# Gram-matrix reduction of the TCC for a dipole and a line grating

## Setup and conventions

The source consists of $N$ mutually incoherent points $s_i$ with weights $w_i>0$, $\sum_i w_i=1$. Imaging is scalar, and the mask is thin, so a change of illumination angle shifts its spectrum. Pupil coordinates $f$ and $s$ are in units of $\mathrm{NA}/\lambda$, with $\lambda$ the vacuum wavelength. The pupil is free of aberration: $P(f)=1$ for $|f|\le 1$ and $P(f)=0$ outside.

The setting is immersion imaging at $\mathrm{NA}=$ 1.35, with an assumed ArF wavelength of 193 nm. Two points of weight $1/2$ sit at $\pm\sigma$ on the $x$ axis, with $\sigma=$ 0.8. The mask is a line grating of period $p=$ 90 nm along $x$. Its orders lie at $f_n=nq$ on the $x$ axis, where

$$q=\frac{\lambda}{\mathrm{NA}\,p}=1.59.$$

**Question:** what share of the TCC's trace does each kernel of this grating image carry?

## Wrong attempt

> **This attempt is wrong. Do not reuse its result.**
>
> Write $\varphi_i(f)=P(f+s_i)$. The TCC is $T(f,g)=\sum_i w_i\,\varphi_i(f)\,\varphi_i^*(g)$, and its nonzero eigenvalues are those of
>
> $$G_{ij}=\sqrt{w_iw_j}\,A(s_j-s_i),\qquad A(u)=\int P^*(f)\,P(f+u)\,d^2f .$$
>
> For the unit disc and $0\le u\le 2$,
>
> $$A(u)=2\arccos\frac u2-\frac u2\sqrt{4-u^2}.$$
>
> Two equal points give $\lambda_\pm=\tfrac12\left[A(0)\pm|A(2\sigma)|\right]$. Here $A(0)=\pi$ and $A(2\sigma)=$ 0.327, so the shares of the trace are
>
> $$p_\pm=\frac12\left[1\pm\frac{|A(2\sigma)|}{A(0)}\right]=0.552\ \text{and}\ 0.448.$$
>
> **Wrong answer:** the second kernel of the grating image carries 44.8 % of the trace.

## The symptom

For a Hermitian matrix, the squared eigenvalues sum to the squared moduli of its entries. The shares can therefore be tested without solving an eigenproblem.

The point at $+\sigma$ passes order $n$ if $|nq+\sigma|\le1$, which leaves orders $-1$ and $0$. The point at $-\sigma$ passes $0$ and $+1$. In the order basis $(-1,0,1)$,

$$T=\frac12\begin{pmatrix}1&1&0\\1&2&1\\0&1&1\end{pmatrix},\qquad \operatorname{Tr}T=2,\qquad \frac{\sum_{mn}|T_{mn}|^2}{(\operatorname{Tr}T)^2}=\frac58 .$$

The wrong shares give $p_+^2+p_-^2=$ 0.505 instead of 0.625. They cannot belong to this matrix.

## The faulty line

The fault is the use of

$$\langle\varphi_i|\varphi_j\rangle=\int P^*(f+s_i)\,P(f+s_j)\,d^2f=A(s_j-s_i)$$

for a periodic mask. This is the inner product for a continuum of frequencies. The grating supplies amplitudes $a_n$ at the orders alone, and its image is

$$I(x)=\sum_{m,n}T_{mn}\,a_m a_n^*\,e^{2\pi i(m-n)x/p},\qquad T_{mn}=\sum_i w_i\,P(f_m+s_i)\,P^*(f_n+s_i).$$

The eigenproblem of $T_{mn}$ uses a sum over orders as its inner product.

## Mended derivation

Let $B$ have the columns $\sqrt{w_i}\,\varphi_i$, with entries $B_{ni}=\sqrt{w_i}\,P(f_n+s_i)$. Then $T=BB^\dagger$, and we define $G=B^\dagger B$.

1. If $Gc=\mu c$ with $\mu\ne0$ and $c\ne0$, then $T(Bc)=B(Gc)=\mu\,Bc$. Also $\|Bc\|^2=\mu\|c\|^2\ne0$, so $Bc$ is an eigenvector.
2. If $Tv=\mu v$ with $\mu\ne0$ and $v\ne0$, then $G(B^\dagger v)=\mu\,B^\dagger v$. Here $B^\dagger v\ne0$, since $BB^\dagger v=\mu v$.

On each such eigenspace $B^\dagger B=\mu$ and $BB^\dagger=\mu$, so the multiplicities agree. Thus $T$ has rank at most $N$, and its nonzero eigenvalues are those of

$$G_{ij}=\sqrt{w_iw_j}\sum_n P^*(f_n+s_i)\,P(f_n+s_j).$$

The same algebra with an integral in place of the sum gives the continuous result $\sqrt{w_iw_j}\,A(s_j-s_i)$.

For the grating, each point passes two orders, and the two points share order $0$:

$$G=\frac12\begin{pmatrix}2&1\\1&2\end{pmatrix},\qquad \mu_1=\frac32,\qquad \mu_2=\frac12 .$$

**Correct answer:** the shares are $3/4$ and $1/4$. Their squares sum to $5/8$, as the symptom test demands.

The same orders pass whenever $(1+\sigma)/2<q\le1+\sigma$ at this $\sigma$. The shares therefore hold for periods from 79.4 nm up to, but not including, 159 nm.

The sum over orders in $G_{ij}$ gives the second kernel's share of the trace, plotted here against the period $p$ with $\sigma=$ 0.8, $\mathrm{NA}=$ 1.35 and $\lambda=$ 193 nm held fixed. The share changes only in steps, and the grating with $p=$ 90 nm lies on the plateau at $1/4$. The continuous overlap knows nothing of the period and stays above the correct share over the whole range shown.

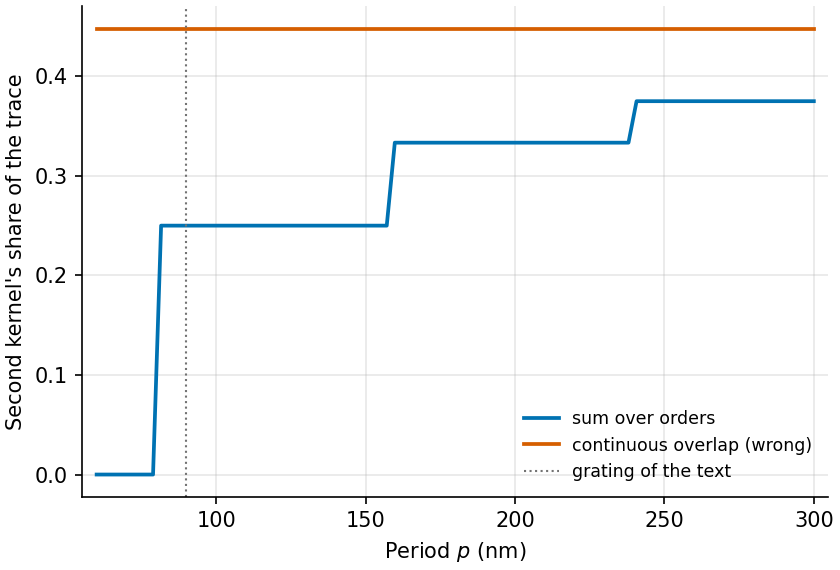

## Size of the error

| Share of the trace | Continuous overlap (wrong) | Sum over orders |
|---|---|---|
| First kernel | 0.552 | 0.750 |
| Second kernel | 0.448 | 0.250 |

The slip overstates the second share by 79.2 % of its correct value.

The effect on the image follows from the normalised eigenvectors $(1,2,1)/\sqrt6$ and $(-1,0,1)/\sqrt2$. For a symmetric grating with real $a_0$ and $a_1=a_{-1}$, and with $\theta=2\pi x/p$,

$$I=\underbrace{(a_0+a_1\cos\theta)^2}_{\text{first kernel}}+\underbrace{a_1^2\sin^2\theta}_{\text{second kernel}} .$$

At $x=0$ the second term vanishes. Suppose the correct kernels and the trace are kept, but the wrong shares are inserted. The intensity there is then multiplied by $p_+/(3/4)$, so for $a_0+a_1\ne0$ it comes out 26.4 % too low.